# Range of the $k^3$ law for a slow p electron

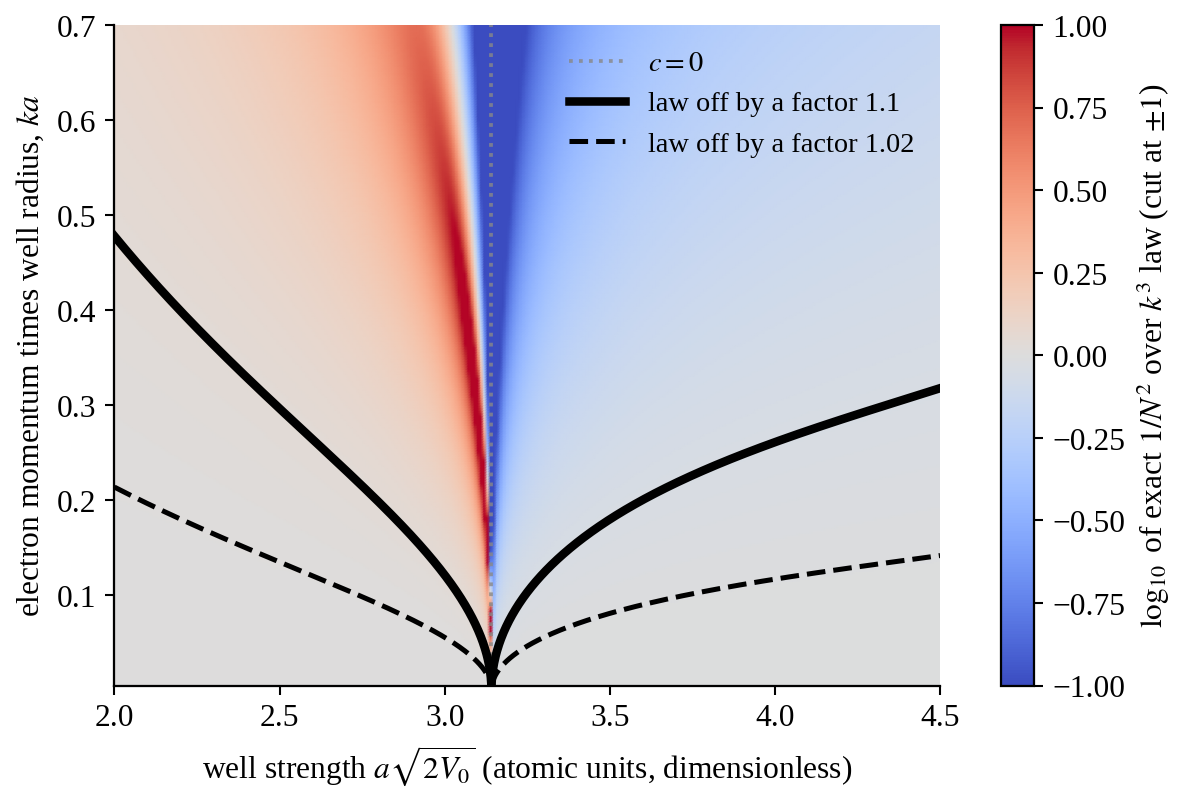

The model is one electron leaving a square well of radius $a$ and depth $V_0$ as a p wave with momentum $k$. $1/N^2$ measures its relative probability of being near the well. Near threshold this factor sets the $k^3$ law for photodetachment; the map tests it alone, without the dipole integral or photon energy.

**1. For strength 2.5 and $a=4$ bohr, up to what energy does the law hold within a factor 1.1?**

The solid curve gives $ka\approx0.30$, so $k\approx0.075$ atomic units. The energy $k^2/2$ is about 0.0028 hartree, or 0.08 eV.

**2. At strength 4.5, where would the limit for a 1% error lie?**

Compare the heights of the solid and dashed curves at the right edge. Their ratio is close to $\sqrt5$, while the allowed errors, 10% and 2%, differ by 5. The error therefore grows as $k^2$. Halving the 2% tolerance divides the dashed curve's height by $\sqrt2$; that is the new limit.

**3. Why do both curves close at the dotted line, and how fast does the useful energy range shrink?**

There a p state sits exactly at zero energy, and $c$, the coefficient of the growing $r^2$ part of the zero-energy wave outside the well, vanishes. The law contains $1/c^2$, but at finite $k$ the amplitude $c$ gains a correction of order $k^2$. The law needs $k^2\ll|c|$ in units of the well radius. Close to the line, $c$ is proportional to the distance from it, so the limiting $ka$ follows the square root of that distance. The energy range shrinks in direct proportion to it.

**4. At the top of the map, a pale strip separates red from dark blue. Does the law work there?**

Only its value does. Follow a vertical line upward through the strip: the colour passes from red to blue, so the exact factor is falling relative to $k^3$. The strip lies above a resonance, where the ratio returns through one. A usable range must connect to threshold without leaving the tolerance: the region under the curves.